Flat-band barrier from the zero-bias barrier and the ideality factor

A Schottky barrier that changes with bias has no single height. A current–voltage (J–V) line extrapolated to zero bias gives the height φ_b0 at zero bias, where the semiconductor under the contact is still depleted and carries a field. The height at zero semiconductor field is the flat-band barrier φ_bf. For a barrier linear in bias, φ_b0, the ideality factor n and the doping fix it:

φ_bf = n φ_b0 − (n − 1)(kT/q) ln(N_c/N_d)

This page derives the relation and then shows how φ_bf follows from a capacitance–voltage (C–V) intercept.

Conventions

The semiconductor is n-type. q > 0 is the elementary charge, k the Boltzmann constant and T the temperature. Barriers and band bendings are given in volts; multiplied by q they are energies.

V is the voltage of the metal relative to the semiconductor bulk, so V > 0 is forward bias. It is the voltage across the junction itself, with any series-resistance drop already subtracted.

φ_b(V) is the height of the conduction-band edge at the interface above the metal Fermi level. φ_b0 means φ_b(0).

ψ_s(V) is the band bending: the height of the conduction-band edge at the interface above the same edge in the bulk. It is positive in depletion.

Premises

P1. The donors are uniform and fully ionised, with density N_d. The electrons obey Boltzmann statistics, and holes do not contribute to the space charge.

P2. The electron quasi-Fermi level is flat from the bulk to the interface.

P3. Current flows by thermionic emission over a laterally uniform barrier. Tunnelling, recombination and image-force lowering are left out, and the Richardson constant A* does not depend on bias.

P4. The ideality factor n is constant. The barrier law that follows from it holds over the whole bias range used below, from the reverse biases of the C–V measurement up to flat band.

Step 1. Band bending at a given bias

In the bulk, Boltzmann statistics give N_d = N_c exp(−qξ/kT), where N_c is the effective density of states of the conduction band and ξ is the height of the band edge above the electron quasi-Fermi level. Hence

ξ = (kT/q) ln(N_c/N_d).   (1)

Now measure both ends of the conduction band from the metal Fermi level. At the interface the edge lies at φ_b(V). Forward bias raises the bulk quasi-Fermi level by V, and the bulk edge is ξ above that, so it lies at V + ξ. The difference is the band bending:

ψ_s(V) = φ_b(V) − V − ξ.   (2)

Step 2. What a constant ideality factor says about the barrier

Electrons going from the semiconductor to the metal must climb φ_b − V from the bulk quasi-Fermi level. Those going the other way must climb φ_b from the metal Fermi level. The net current density is the difference of the two emission currents:

J = A*T² exp[−q(φ_b − V)/kT] − A*T² exp(−qφ_b/kT)
  = A*T² exp(−qφ_b/kT) exp(qV/kT) [1 − exp(−qV/kT)].   (3)

The ideality factor is defined by the slope of a plot in which the last bracket has been divided out:

q/(nkT) = d/dV ln{ J / [1 − exp(−qV/kT)] }.   (4)

Inserting (3) into (4) gives

1/n = 1 − dφ_b/dV.   (5)

With n constant, (5) integrates from zero bias to

φ_b(V) = φ_b0 + (1 − 1/n) V.   (6)

A constant n and a barrier linear in V are therefore the same statement under P3. For n > 1 the barrier rises with forward bias. Putting (6) back into (3) gives the form used to read the data:

J = J_s exp(qV/nkT) [1 − exp(−qV/kT)],  J_s = A*T² exp(−qφ_b0/kT).   (7)

The straight line of ln{J/[1 − exp(−qV/kT)]} against V thus yields n from its slope and J_s from its value at V = 0. The zero-bias barrier is

φ_b0 = (kT/q) ln(A*T²/J_s).   (8)

Step 3. Zero field means zero band bending

Let x be the distance from the interface into the semiconductor and ψ(x) the local band bending, with ψ = 0 and dψ/dx = 0 deep in the bulk. By P1 and P2 the electron density is N_d exp(−qψ/kT). The charge density is then qN_d[1 − exp(−qψ/kT)]. Since an upward band bending is a lowered electrostatic potential, Poisson's equation reads

d²ψ/dx² = (qN_d/ε) [1 − exp(−qψ/kT)],

where ε is the permittivity of the semiconductor. Multiply both sides by dψ/dx and integrate from the bulk to the interface. With u = qψ_s/kT, the field F_s at the interface obeys

F_s² = (2N_d kT/ε) [u + exp(−u) − 1].   (9)

The bracket is zero at u = 0. Its derivative, 1 − exp(−u), is negative for u < 0 and positive for u > 0, so the bracket is positive everywhere else. The field at the interface therefore vanishes exactly when ψ_s = 0. In that case ψ = 0 solves Poisson's equation throughout, and the whole semiconductor is free of field. This is the flat-band state.

Step 4. The flat-band barrier

Insert the barrier law (6) into the band bending (2):

ψ_s(V) = φ_b0 + (1 − 1/n)V − V − ξ = φ_b0 − ξ − V/n.   (10)

A change of bias V changes the band bending by V/n, and the rest goes into the barrier. Setting ψ_s = 0 gives the flat-band voltage

V_F = n(φ_b0 − ξ).   (11)

At this bias (2) reduces to φ_b = V_F + ξ. The flat-band barrier is therefore

φ_bf = n(φ_b0 − ξ) + ξ = n φ_b0 − (n − 1) ξ,

and with (1)

φ_bf = n φ_b0 − (n − 1)(kT/q) ln(N_c/N_d).   (12)

The J–V measurement need not reach V_F. The current equation serves to find φ_b0 and n; the step to flat band uses the barrier law and the band geometry, extended by P4.

Step 5. Reading the result

Subtracting φ_b0 from (12) gives

φ_bf − φ_b0 = (n − 1)(φ_b0 − ξ).   (13)

The last factor is the band bending at zero bias. For a contact that is depleted at zero bias and has n > 1, the flat-band barrier is higher than the zero-bias barrier. For n = 1 the two are equal.

Equation (13) also explains the term with ξ. Multiplying φ_b0 by n would scale the full barrier, but the bias has to remove the band bending alone, which is smaller than the barrier by ξ.

The sensitivity to the inputs follows from (12):

• A change Δn at fixed φ_b0 shifts φ_bf by (φ_b0 − ξ)Δn.
• A factor of 2 in A* at fixed J_s shifts φ_b0 by (kT/q) ln 2, and so φ_bf by n(kT/q) ln 2.
• A factor of 2 in N_d shifts φ_bf by (n − 1)(kT/q) ln 2.

Step 6. Comparison with the C–V value

Take biases at which ψ_s is many times kT/q, so that exp(−u) can be dropped from (9). By Gauss's law the depletion charge per area is Q = ε|F_s|, hence

Q = [2qεN_d(ψ_s − kT/q)]^(1/2).

The depletion capacitance per area is C_D = dQ/dψ_s = qεN_d/Q, which gives

1/C_D² = 2(ψ_s − kT/q)/(qεN_d).   (14)

One more premise links C_D to the measured capacitance C.

P5. The small ac charge passing through the terminals is the change of the depletion charge, and a bias-independent fraction κ of the ac voltage falls across the depletion layer. Then C = κC_D.

If the ac voltage divides in the same way as a slow change of bias, (10) gives κ = 1/n. If the barrier does not follow the ac signal at all, κ = 1. Combining (14) with (10),

1/C² = 2(φ_b0 − ξ − kT/q − V/n)/(κ²qεN_d).   (15)

This is a straight line in V. It reaches zero at the intercept voltage

V_i = n(φ_b0 − ξ − kT/q) = V_F − n kT/q,   (16)

which does not contain κ. Since φ_bf = V_F + ξ,

φ_bf = V_i + ξ + n kT/q.   (17)

The C–V intercept thus leads to the flat-band barrier, not to φ_b0. The thermal correction carries the factor n. The formula for a bias-independent barrier, φ_CV = V_i + ξ + kT/q, gives a value below φ_bf by (n − 1)kT/q.

The slope of the line does depend on κ. Its magnitude is 2/(nκ²qεN_d), so a doping read from it with the formula for a fixed barrier, 2/(qεN_d), comes out as nκ²N_d. That is nN_d for κ = 1 and N_d/n for κ = 1/n. The N_d in ξ must be the true donor density, so the slope has to be corrected by this factor or the doping taken from another source.

Numerical illustration: a model Ni contact on n-type 4H-SiC

The model contact is at T = 350 K. Its J–V line is set to have n = 1.2 and J_s = 4 × 10⁻¹² A/cm². The remaining parameters are assumed:

• Richardson constant A* = 150 A/(cm² K²)
• donor density N_d = 10¹⁶ cm⁻³
• density-of-states mass m_d = 0.8 electron masses, with all conduction-band valleys included

The results below belong to this model.

Thermal voltage:
kT/q = 30.2 mV

Effective density of states for a parabolic band:
N_c = 2[m_d kT/(2πħ²)]^(3/2) = 2.26 × 10¹⁹ cm⁻³

The ratio N_d/N_c is 4.42 × 10⁻⁴, which is below one hundredth and consistent with Boltzmann statistics.

Bulk Fermi-level depth, from (1):
ξ = 0.233 V

Zero-bias barrier, from (8):
φ_b0 = 1.296 V

Flat-band voltage, from (11):
V_F = n(φ_b0 − ξ) = 1.276 V

Flat-band barrier, from (12):
φ_bf = n φ_b0 − (n − 1)ξ = 1.555 V − 0.047 V = 1.509 V

The flat-band barrier lies 213 mV above the zero-bias barrier.

The gap between the two conduction-band edges, which is the band bending ψ_s, closes with forward bias until the edges cross at V_F = 1.276 V, at the height φ_bf. Plotted against V are the edge at the interface, from (6), and the edge in the bulk, V + ξ, for the model contact with T = 350 K, n = 1.2 and N_d = 10¹⁶ cm⁻³ held fixed. The horizontal lines mark φ_b0, where the interface edge starts at zero bias, and φ_bf.

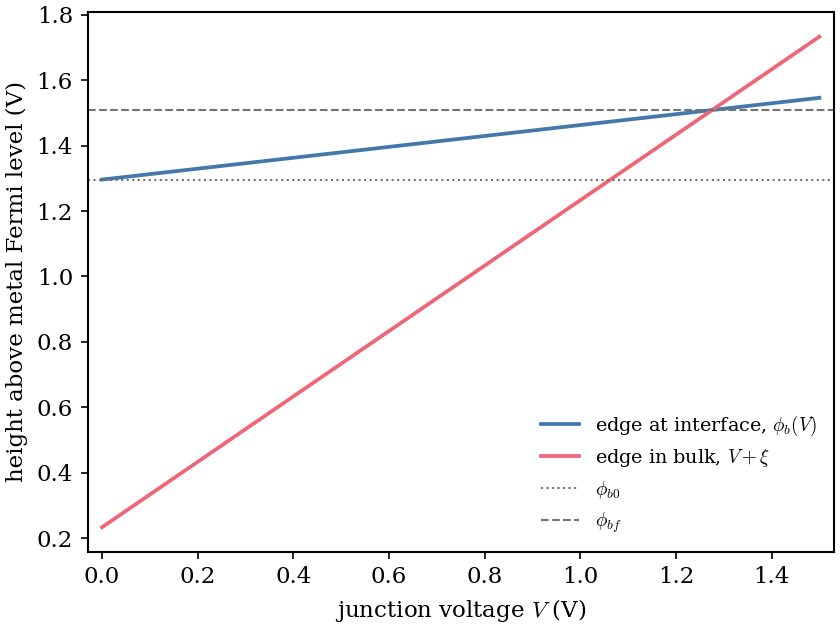

The neglect of holes can be checked with the band gap of 4H-SiC, 3.26 eV (compiled value, Deguchi 2016, temperature not stated). Assume a valence-band density of states equal to N_c and interface holes in equilibrium with the metal. Their density, N_c exp[−(E_g − qφ_b)/kT], grows with φ_b. Between reverse bias and flat band it is largest at φ_b = φ_bf, where it amounts to 1.4 × 10⁻²² of N_d. The neglect of holes in P1 is consistent with the model.

For the C–V comparison, the band bending at zero bias is 35.2 times kT/q, so the dropped term exp(−u) is 4.9 × 10⁻¹⁶ there and smaller still in reverse bias. Equation (16) predicts an intercept of

V_i = 1.239 V.

Adding ξ and n kT/q returns φ_bf = 1.509 V. Adding ξ and kT/q instead gives 1.503 V, which is too low by 6.03 mV.

The input errors carry over as follows. A change of 0.01 in n at fixed J_s moves φ_bf by 10.6 mV. A factor of 2 in A* moves it by 25.1 mV, and a factor of 2 in N_d by 4.18 mV. For this model contact, the flat-band barrier to set against the C–V result is 1.51 V.